\section{Static kernel of a generalized gradient approximation}

\subsection{Premises and conventions}

Hartree atomic units are used: lengths are in bohr, energies in hartree, and the repulsion between two electrons is $1/|\mathbf r-\mathbf r'|$, with Fourier transform $4\pi/q^2$. The symbol $n$ denotes the number density of electrons, and a potential is the potential energy of one electron. The derivation rests on four premises.

\begin{enumerate}
\item[(P1)] The system is at zero temperature and spin-unpolarized, and the perturbation is static and acts equally on both spins.
\item[(P2)] The exchange-correlation energy has the form of a generalized gradient approximation (GGA),
\begin{equation}
E_{\mathrm{xc}}[n]=\int_\Omega f(n,\sigma)\,d^3r,\qquad \sigma=|\nabla n|^2 ,
\label{eq:gga}
\end{equation}
where $f$ is an energy per volume.
\item[(P3)] The function $f$ has continuous partial derivatives up to third order for $n>0$ and $\sigma\ge 0$, taken one-sided at $\sigma=0$.
\item[(P4)] The density is strictly positive. The density and its variations are twice continuously differentiable and periodic in a cell of volume $\Omega$.
\end{enumerate}

Subscripts on $f$ denote partial derivatives with $n$ and $\sigma$ treated as independent variables, so that $f_{n\sigma}=\partial^2 f/\partial n\,\partial\sigma$. Unless other arguments are shown, these derivatives are evaluated at the unperturbed $n(\mathbf r)$ and $\sigma(\mathbf r)$. They are therefore functions of position, on which $\nabla$ acts through both arguments.

For a periodic scalar field $w$ and a periodic vector field $\mathbf u$, the fluxes of $w\mathbf u$ through opposite faces of the cell cancel. The divergence theorem then gives the rule for integration by parts,
\begin{equation}
\int_\Omega \mathbf u\cdot\nabla w\,d^3r=-\int_\Omega w\,\nabla\cdot\mathbf u\,d^3r .
\label{eq:parts}
\end{equation}

Consider the family of densities $n_\lambda=n+\lambda n_1$, where $n_1$ is an arbitrary variation obeying (P4). The potential $v_{\mathrm{xc}}$ is defined by
\begin{equation}
\left.\frac{d}{d\lambda}E_{\mathrm{xc}}[n_\lambda]\right|_{\lambda=0}
=\int_\Omega v_{\mathrm{xc}}(\mathbf r)\,n_1(\mathbf r)\,d^3r ,
\label{eq:defv}
\end{equation}
and the response potential $v_1$ and the static kernel $K_{\mathrm{xc}}$ are defined by
\begin{equation}
v_1(\mathbf r)=\left.\frac{d}{d\lambda}v_{\mathrm{xc}}[n_\lambda](\mathbf r)\right|_{\lambda=0}
=\int_\Omega K_{\mathrm{xc}}(\mathbf r,\mathbf r')\,n_1(\mathbf r')\,d^3r' .
\label{eq:defK}
\end{equation}
The kernel is thus the second functional derivative of $E_{\mathrm{xc}}$. The variation is not required to conserve the electron number, so Eq.~\eqref{eq:defv} leaves no additive constant in $v_{\mathrm{xc}}$ undetermined. A continuous, positive, periodic density has a positive minimum, and hence $n_\lambda$ stays positive for sufficiently small $|\lambda|$. Together with (P3), this permits differentiation under the integral sign and the interchange of $d/d\lambda$ with $\nabla$.

\subsection{First variation: the potential}

The squared gradient of $n_\lambda$ is a quadratic polynomial in $\lambda$,
\begin{equation}
\sigma_\lambda=\sigma+\lambda\sigma_1+\lambda^2|\nabla n_1|^2,\qquad
\sigma_1=2\,\nabla n\cdot\nabla n_1 .
\label{eq:sigma1}
\end{equation}
For any differentiable function $g(n,\sigma)$ the chain rule therefore gives
\begin{equation}
\left.\frac{d}{d\lambda}g(n_\lambda,\sigma_\lambda)\right|_{\lambda=0}=g_n\,n_1+g_\sigma\,\sigma_1 .
\label{eq:chain}
\end{equation}
With $g=f$, the derivative of the energy is
\begin{equation}
\left.\frac{dE_{\mathrm{xc}}}{d\lambda}\right|_{\lambda=0}
=\int_\Omega\left[f_n\,n_1+2f_\sigma\,\nabla n\cdot\nabla n_1\right]d^3r .
\end{equation}
Equation~\eqref{eq:parts} with $\mathbf u=2f_\sigma\nabla n$ and $w=n_1$ removes the gradient from $n_1$ in the second term. Since $n_1$ is arbitrary, comparison with Eq.~\eqref{eq:defv} and the fundamental lemma of the calculus of variations yield
\begin{equation}
v_{\mathrm{xc}}=f_n-2\,\nabla\cdot\left(f_\sigma\nabla n\right).
\label{eq:v}
\end{equation}

\subsection{Second variation: response potential and kernel}

Three factors in Eq.~\eqref{eq:v} depend on the density, namely $f_n$, $f_\sigma$ and $\nabla n$. Equation~\eqref{eq:chain} with $g=f_n$ and with $g=f_\sigma$ gives the derivatives of the first two, and the third is linear in $\lambda$. At $\lambda=0$,
\begin{equation}
\frac{df_n}{d\lambda}=f_{nn}n_1+f_{n\sigma}\sigma_1,\qquad
\frac{df_\sigma}{d\lambda}=f_{n\sigma}n_1+f_{\sigma\sigma}\sigma_1,\qquad
\frac{d\,\nabla n_\lambda}{d\lambda}=\nabla n_1 ,
\end{equation}
where the equality of the mixed derivatives follows from (P3). Applying the product rule to $f_\sigma\nabla n$ inside the divergence gives the response potential,
\begin{equation}
v_1=f_{nn}n_1+f_{n\sigma}\sigma_1
-2\,\nabla\cdot\left[f_\sigma\nabla n_1+\left(f_{n\sigma}n_1+f_{\sigma\sigma}\sigma_1\right)\nabla n\right].
\label{eq:v1}
\end{equation}

To extract the kernel, the terms are sorted by the derivatives of $n_1$ that they contain. The two terms with $f_{n\sigma}$ combine, because the product rule gives
\begin{equation}
-2\,\nabla\cdot\left(f_{n\sigma}n_1\nabla n\right)
=-f_{n\sigma}\sigma_1-2n_1\nabla\cdot\left(f_{n\sigma}\nabla n\right),
\end{equation}
and the first term on the right cancels the term $f_{n\sigma}\sigma_1$ of Eq.~\eqref{eq:v1}. In the remaining part of the divergence, Eq.~\eqref{eq:sigma1} turns $2f_{\sigma\sigma}\sigma_1\nabla n$ into $4f_{\sigma\sigma}(\nabla n\cdot\nabla n_1)\nabla n$. With Cartesian indices $i,j$ the response potential becomes
\begin{equation}
v_1=W n_1-\sum_{ij}\partial_i\left(M_{ij}\,\partial_j n_1\right),
\label{eq:SL}
\end{equation}
where the scalar $W$ and the symmetric tensor $M$ are fixed by the unperturbed density:
\begin{equation}
W=f_{nn}-2\,\nabla\cdot\left(f_{n\sigma}\nabla n\right),\qquad
M_{ij}=2f_\sigma\,\delta_{ij}+4f_{\sigma\sigma}\,\partial_i n\,\partial_j n .
\label{eq:WM}
\end{equation}
Comparison with Eq.~\eqref{eq:defK} identifies the kernel as the distribution
\begin{equation}
K_{\mathrm{xc}}(\mathbf r,\mathbf r')=W(\mathbf r)\,\delta(\mathbf r-\mathbf r')
-\sum_{ij}\partial_i\left[M_{ij}(\mathbf r)\,\partial_j\delta(\mathbf r-\mathbf r')\right],
\label{eq:kernel}
\end{equation}
in which $\delta$ is the periodic delta function and the derivatives act on $\mathbf r$. The kernel is a differential operator of at most second order, and it vanishes between distinct points of the cell.

Multiplying Eq.~\eqref{eq:SL} by a second variation $n_2$ and integrating by parts once gives
\begin{equation}
\int_\Omega n_2\,v_1\,d^3r
=\int_\Omega\Big[W n_1n_2+\sum_{ij}M_{ij}\,\partial_i n_2\,\partial_j n_1\Big]d^3r .
\label{eq:bilinear}
\end{equation}
The right side is unchanged when $n_1$ and $n_2$ are interchanged, which proves that $K_{\mathrm{xc}}(\mathbf r,\mathbf r')=K_{\mathrm{xc}}(\mathbf r',\mathbf r)$.

By linearity, Eq.~\eqref{eq:bilinear} extends to complex variations. Take $n_1=e^{i\mathbf q'\cdot\mathbf r}$ and $n_2=e^{-i\mathbf q\cdot\mathbf r}$, with wavevectors that respect the periodicity of the cell. The two gradients supply the factor $(-iq_i)(iq'_j)=q_iq'_j$, and division by $\Omega$ gives the plane-wave matrix element
\begin{equation}
K_{\mathrm{xc}}(\mathbf q,\mathbf q')=\widetilde W(\mathbf q-\mathbf q')
+\sum_{ij}q_i\,\widetilde M_{ij}(\mathbf q-\mathbf q')\,q'_j .
\label{eq:pw}
\end{equation}
Here a tilde denotes the Fourier coefficient $\widetilde W(\mathbf k)=\Omega^{-1}\int_\Omega W e^{-i\mathbf k\cdot\mathbf r}\,d^3r$, and likewise for $M$.

\subsection{The uniform gas}

Let the unperturbed density be a constant $n_0$, neutralized by a rigid positive background. Its Fermi wavevector, its density parameter and the reduced wavevector are
\begin{equation}
k_F=(3\pi^2n_0)^{1/3},\qquad r_s=\left(\frac{3}{4\pi n_0}\right)^{1/3},\qquad Q=\frac{q}{k_F}.
\label{eq:kF}
\end{equation}
Because $\nabla n=0$, both $\sigma$ and $\sigma_1$ vanish. By (P3) the derivatives $f_{n\sigma}$ and $f_{\sigma\sigma}$ are finite at $\sigma=0$, so the terms that contain them drop out of Eq.~\eqref{eq:WM}. What remains is $W=f_{nn}$ and $M_{ij}=2f_\sigma\delta_{ij}$, both constant in space, and the response potential is $v_1=f_{nn}n_1-2f_\sigma\nabla^2n_1$. The Fourier coefficients of a constant vanish at nonzero wavevector. The matrix of Eq.~\eqref{eq:pw} is therefore diagonal, with elements
\begin{equation}
K_{\mathrm{xc}}(q)=f_{nn}(n_0,0)+2f_\sigma(n_0,0)\,q^2 .
\label{eq:Kq}
\end{equation}
The first term is the kernel of the local density approximation (LDA) defined by the energy density $f(n,0)$. No expansion in $q$ has been made: the derivative with respect to $\lambda$ is taken at fixed $q$, so Eq.~\eqref{eq:Kq} is the kernel of the functional \eqref{eq:gga} at every wavevector allowed by the cell.

The same result follows from the energy without integration by parts. For $n_\lambda=n_0+\lambda\cos(\mathbf q\cdot\mathbf r)$ with $q\neq0$, the squared gradient is $\sigma_\lambda=\lambda^2q^2\sin^2(\mathbf q\cdot\mathbf r)$, and Taylor's theorem gives
\begin{align}
f(n_\lambda,\sigma_\lambda)={}&f(n_0,0)+\lambda f_n\cos(\mathbf q\cdot\mathbf r)
+\tfrac12\lambda^2f_{nn}\cos^2(\mathbf q\cdot\mathbf r)\nonumber\\
&+\lambda^2q^2f_\sigma\sin^2(\mathbf q\cdot\mathbf r)+O(\lambda^3).
\end{align}
Over the cell the cosine averages to zero and each squared function averages to $1/2$, so that
\begin{equation}
\frac{E_{\mathrm{xc}}[n_\lambda]}{\Omega}-f(n_0,0)=\frac{\lambda^2}{4}\left(f_{nn}+2f_\sigma q^2\right)+O(\lambda^3).
\label{eq:energy}
\end{equation}
By the definition of the kernel, the second-order energy per volume is $(\lambda^2/2\Omega)\int_\Omega n_1v_1\,d^3r=\lambda^2K_{\mathrm{xc}}(q)/4$. Equating the two expressions reproduces Eq.~\eqref{eq:Kq}.

\subsection{The local-field factor}

A weak static external potential of wavevector $q\neq0$ and amplitude $v_{\mathrm{ext}}$ induces a density wave of amplitude $n_q$. The Kohn--Sham electrons respond as independent particles to the sum of the external, Hartree and exchange-correlation potentials:
\begin{equation}
n_q=\chi_0(q)\left[v_{\mathrm{ext}}+\frac{4\pi}{q^2}\,n_q+K_{\mathrm{xc}}(q)\,n_q\right].
\label{eq:KS}
\end{equation}
Under (P1) and in the limit of a large cell, $\chi_0$ is the static Lindhard function for both spins,
\begin{equation}
\chi_0(q)=-\frac{k_F}{\pi^2}L(Q),\qquad
L(Q)=\frac12+\frac{4-Q^2}{8Q}\ln\left|\frac{2+Q}{2-Q}\right| .
\label{eq:lindhard}
\end{equation}
The local-field factor $G$ is defined by
\begin{equation}
K_{\mathrm{xc}}(q)=-\frac{4\pi}{q^2}\,G(q),
\label{eq:defG}
\end{equation}
so that a positive $G$ reduces the Coulomb term in Eq.~\eqref{eq:KS} by the factor $1-G$. Solving that equation for $\chi=n_q/v_{\mathrm{ext}}$ gives, wherever the denominator is nonzero,
\begin{equation}
\frac{\chi}{\chi_0}=\frac{1}{1-(4\pi/q^2)(1-G)\chi_0}
=\left[1+\frac{4L(Q)\,(1-G)}{\pi k_FQ^2}\right]^{-1}.
\label{eq:chi}
\end{equation}
Equations~\eqref{eq:Kq} and \eqref{eq:defG} are linear in $f$. For $f=f^{\mathrm x}+f^{\mathrm c}$, the exchange and correlation contributions to the kernel and to $G$ can therefore be evaluated separately and added.

\subsection{Exchange}

Within an energy density, $k_F$ and $r_s$ stand for the functions \eqref{eq:kF} of the local density $n$; in the final kernels they are evaluated at $n_0$. The exchange energy density is taken as the uniform-gas value times an enhancement factor,
\begin{equation}
f^{\mathrm x}=-\frac{3k_Fn}{4\pi}\,F(p),\qquad p=\frac{\sigma}{4k_F^2n^2},\qquad
F(p)=1+\mu p+O(p^2),
\label{eq:fx}
\end{equation}
where $p$ is the square of the reduced gradient $s=|\nabla n|/(2k_Fn)$. The Perdew--Burke--Ernzerhof (PBE) form is
\begin{equation}
F(p)=1+\kappa-\frac{\kappa}{1+\mu p/\kappa},
\label{eq:F}
\end{equation}
with positive constants $\mu$ and $\kappa$. It is smooth for $p\ge0$ and has $F(0)=1$ and $F'(0)=\mu$, so it satisfies both (P3) and Eq.~\eqref{eq:fx}.

Derivatives with respect to $n$ are taken at fixed $\sigma$, and for $\sigma=0$ the factor $F$ equals one at every density. Using $dk_F/dn=k_F/(3n)$ and then $n=k_F^3/(3\pi^2)$, one finds
\begin{equation}
f^{\mathrm x}_n(n,0)=-\frac{k_F}{\pi},\qquad
f^{\mathrm x}_{nn}(n,0)=-\frac{k_F}{3\pi n}=-\frac{\pi}{k_F^2}.
\label{eq:fxnn}
\end{equation}
The derivative with respect to $\sigma$ acts through $p$, with $\partial p/\partial\sigma=1/(4k_F^2n^2)$:
\begin{equation}
f^{\mathrm x}_\sigma(n,0)=-\frac{3k_Fn}{4\pi}\,\frac{\mu}{4k_F^2n^2}
=-\frac{3\mu}{16\pi k_Fn}=-\frac{9\pi\mu}{16k_F^4}.
\label{eq:fxs}
\end{equation}
Insertion into Eqs.~\eqref{eq:Kq} and \eqref{eq:defG} gives
\begin{equation}
K_{\mathrm x}(q)=-\frac{\pi}{k_F^2}\left[1+\frac98\,\mu\,Q^2\right],\qquad
G_{\mathrm x}(q)=\frac{Q^2}{4}\left[1+\frac98\,\mu\,Q^2\right].
\label{eq:Kx}
\end{equation}
The constant $\kappa$ first enters $F$ at order $p^2$ and is consequently absent from the uniform-gas kernel. At fixed $Q$, the factor $G_{\mathrm x}$ is independent of the density. The PBEsol functional is defined with $\mu=10/81$, for which $9\mu/8=5/36$ and
\begin{equation}
K_{\mathrm x}(q)=-\frac{\pi}{k_F^2}\left[1+\frac{5}{36}\,\frac{q^2}{k_F^2}\right].
\label{eq:536}
\end{equation}

\subsection{Correlation}

Let $\epsilon(r_s)$ be a smooth, negative function that represents the correlation energy per electron of the uniform gas. For an unpolarized density the PBE form of correlation is
\begin{equation}
f^{\mathrm c}=n\left[\epsilon(r_s)+H\right],\qquad
H=\gamma\ln\left[1+\frac{\beta}{\gamma}\,t^2\,\frac{1+At^2}{1+At^2+A^2t^4}\right],
\label{eq:fc}
\end{equation}
with a positive constant $\beta$, with $\gamma=(1-\ln2)/\pi^2$, and with
\begin{equation}
t^2=\frac{\sigma}{4k_s^2n^2},\qquad k_s^2=\frac{4k_F}{\pi},\qquad
A=\frac{\beta/\gamma}{e^{-\epsilon/\gamma}-1}.
\label{eq:t}
\end{equation}
Since $\epsilon<0$, the quantity $A$ is positive. The denominator and the argument of the logarithm in Eq.~\eqref{eq:fc} are then at least one, and (P3) holds.

At $\sigma=0$ the function $H$ vanishes for every density, so that $f^{\mathrm c}(n,0)=n\epsilon$. Let primes on $\epsilon$ denote derivatives with respect to $r_s$. Two applications of $dr_s/dn=-r_s/(3n)$ give
\begin{equation}
f^{\mathrm c}_n(n,0)=\epsilon-\frac{r_s}{3}\epsilon',\qquad
f^{\mathrm c}_{nn}(n,0)=-\frac{r_s}{3n}\left(\frac23\epsilon'-\frac{r_s}{3}\epsilon''\right)
=-\frac{r_s}{9n}\left(2\epsilon'-r_s\epsilon''\right).
\end{equation}
Dividing by the exchange value \eqref{eq:fxnn} and eliminating $n$ in favour of $k_F$ defines the ratio
\begin{equation}
C(r_s)=\frac{f^{\mathrm c}_{nn}(n,0)}{f^{\mathrm x}_{nn}(n,0)}
=\frac{\pi r_s}{3k_F}\left(2\epsilon'-r_s\epsilon''\right).
\label{eq:C}
\end{equation}

For small $t$ the last fraction in Eq.~\eqref{eq:fc} tends to one, and expansion of the logarithm gives $H=\beta t^2+O(t^4)$. Neither $A$ nor $\gamma$ appears in the leading term. With $\partial t^2/\partial\sigma=\pi/(16k_Fn^2)$ from Eq.~\eqref{eq:t},
\begin{equation}
f^{\mathrm c}_\sigma(n,0)=\frac{\pi\beta}{16k_Fn}=\frac{3\pi^3\beta}{16k_F^4}.
\label{eq:fcs}
\end{equation}
This coefficient has the same density dependence as the exchange coefficient \eqref{eq:fxs} and the opposite sign; it is obtained from that coefficient by replacing $\mu$ with $-\pi^2\beta/3$.

\subsection{The combined kernel}

Adding exchange and correlation in Eq.~\eqref{eq:Kq} gives the kernel and the local-field factor,
\begin{align}
K_{\mathrm{xc}}(q)&=-\frac{\pi}{k_F^2}\left[1+C(r_s)+\frac98\,\Delta\,Q^2\right],\qquad
\Delta=\mu-\frac{\pi^2\beta}{3},\label{eq:Kxc}\\
G(q)&=\frac{1+C(r_s)}{4}\,Q^2+\frac{9}{32}\,\Delta\,Q^4 .\label{eq:G}
\end{align}
These expressions hold under (P1)--(P4) for the linear response of a uniform gas described by the energy densities \eqref{eq:fx} and \eqref{eq:fc}.

The first term of Eq.~\eqref{eq:G} is the LDA value $G_{\mathrm{LDA}}$. The gradient correction $G-G_{\mathrm{LDA}}$ is of fourth order in $Q$, and at fixed $Q$ it is the same at every density. The PBE functional is defined with $\mu=\pi^2\beta/3$, so its $\Delta$ vanishes and its uniform-gas kernel equals the LDA kernel at all wavevectors. For $\Delta\neq0$ the magnitude of the kernel grows as $q^2$ at large $q$, and that of $G$ as $q^4$. If $\Delta<0$ and $1+C>0$, both functions change sign at
\begin{equation}
Q_0=\left[-\frac{8\,(1+C)}{9\Delta}\right]^{1/2}.
\label{eq:Q0}
\end{equation}

\subsection{Numerical illustration: PBEsol at $q=k_F$}

As a model of an aluminium-like metal line, take a uniform gas with the assumed density parameter $r_s=2$ bohr. All results below belong to this model and are not measured properties of aluminium. Equation~\eqref{eq:kF} gives $n_0=201$~nm$^{-3}$ and $k_F=0.9596$~bohr$^{-1}$, or $18.1$~nm$^{-1}$.

The defining constants of PBEsol are $\mu=10/81$, $\beta=0.046$ and $\kappa=0.804$. Hence $\pi^2\beta/3=0.1513$ exceeds $\mu=0.1235$, and $\Delta=-0.0279$ is negative. The function $\epsilon$ is the Perdew--Wang parametrization,
\begin{gather}
\epsilon=-2a\,(1+\alpha_1r_s)\,\Lambda,\qquad \Lambda=\ln\left(1+\frac1P\right),\nonumber\\
P=2a\left(b_1r_s^{1/2}+b_2r_s+b_3r_s^{3/2}+b_4r_s^2\right),
\label{eq:PW}
\end{gather}
defined by $a=0.031091$, $\alpha_1=0.21370$, $b_1=7.5957$, $b_2=3.5876$, $b_3=1.6382$ and $b_4=0.49294$. All six constants are positive, so $\epsilon<0$, as required in Eq.~\eqref{eq:fc}. The product and chain rules give the derivatives needed in Eq.~\eqref{eq:C}:
\begin{align}
\epsilon'&=-2a\left[\alpha_1\Lambda+(1+\alpha_1r_s)\Lambda'\right],&
\Lambda'&=-\frac{P'}{P(P+1)},\nonumber\\
\epsilon''&=-2a\left[2\alpha_1\Lambda'+(1+\alpha_1r_s)\Lambda''\right],&
\Lambda''&=-\frac{P''}{P(P+1)}+\frac{(2P+1)P'^2}{P^2(P+1)^2}.
\end{align}
At the chosen density they evaluate, in atomic units, to $\epsilon=-0.04476$, $\epsilon'=0.01010$ and $\epsilon''=-0.00615$, whence $C=0.0709$. At $Q=1$, Eq.~\eqref{eq:G} consists of the following four contributions.

\begin{center}
\begin{tabular}{lcr}
\hline
Contribution to $G(k_F)$ & Expression & Value\\
\hline
Local exchange & $1/4$ & $0.2500$\\
Local correlation & $C/4$ & $0.0177$\\
Gradient term of exchange & $9\mu/32=5/144$ & $0.0347$\\
Gradient term of correlation & $-3\pi^2\beta/32$ & $-0.0426$\\
\hline
Sum & & $0.2599$\\
\hline
\end{tabular}
\end{center}

The sum can be checked against the energy. Combining Eqs.~\eqref{eq:energy} and \eqref{eq:defG} gives
\begin{equation}
G(q)=-\lim_{\lambda\to0}\frac{q^2}{\pi\lambda^2}\left[\frac{E_{\mathrm{xc}}[n_\lambda]}{\Omega}-f(n_0,0)\right].
\end{equation}
Quadrature of the unexpanded energy density, Eqs.~\eqref{eq:fx}, \eqref{eq:F} and \eqref{eq:fc}, over one period of a cosine wave with $q=k_F$ and $\lambda/n_0=0.01$ gives $0.2599$ for this quotient, in agreement with the sum to within one part in $10^4$.

The corresponding kernel is $K_{\mathrm{xc}}(k_F)=-3.55$ hartree\,bohr$^3$, and by Eq.~\eqref{eq:Q0} it stays negative up to $Q_0=5.84$. With $L(1)=\frac12+\frac38\ln3$, Eq.~\eqref{eq:chi} gives $\chi/\chi_0=0.5275$ for PBEsol, compared with $0.5302$ for the LDA and $0.4525$ for $G=0$. The gradient term of correlation outweighs that of exchange, so the PBEsol local-field factor of the model,
\begin{equation}
G(k_F)=0.2599,
\end{equation}
lies $2.9$\,\% below the value $G_{\mathrm{LDA}}(k_F)=0.2677$ that the LDA and PBE share.

The kernel $K_{\mathrm{xc}}$ of Eq.~\eqref{eq:Kxc} is plotted against $Q$ at $r_s=2$ bohr, for PBEsol and for the LDA, together with the curves obtained by adding only one of the two PBEsol gradient terms to the LDA. The exchange term lowers the kernel and the correlation term raises it, each in proportion to $Q^2$. In PBE the two cancel exactly and leave the constant LDA value, whereas in PBEsol the small excess of correlation carries the kernel through zero at $Q_0=5.84$.

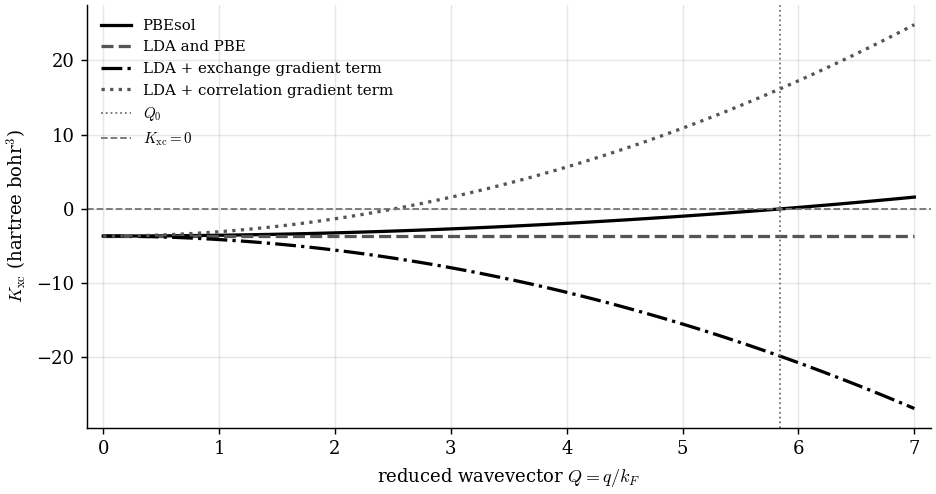

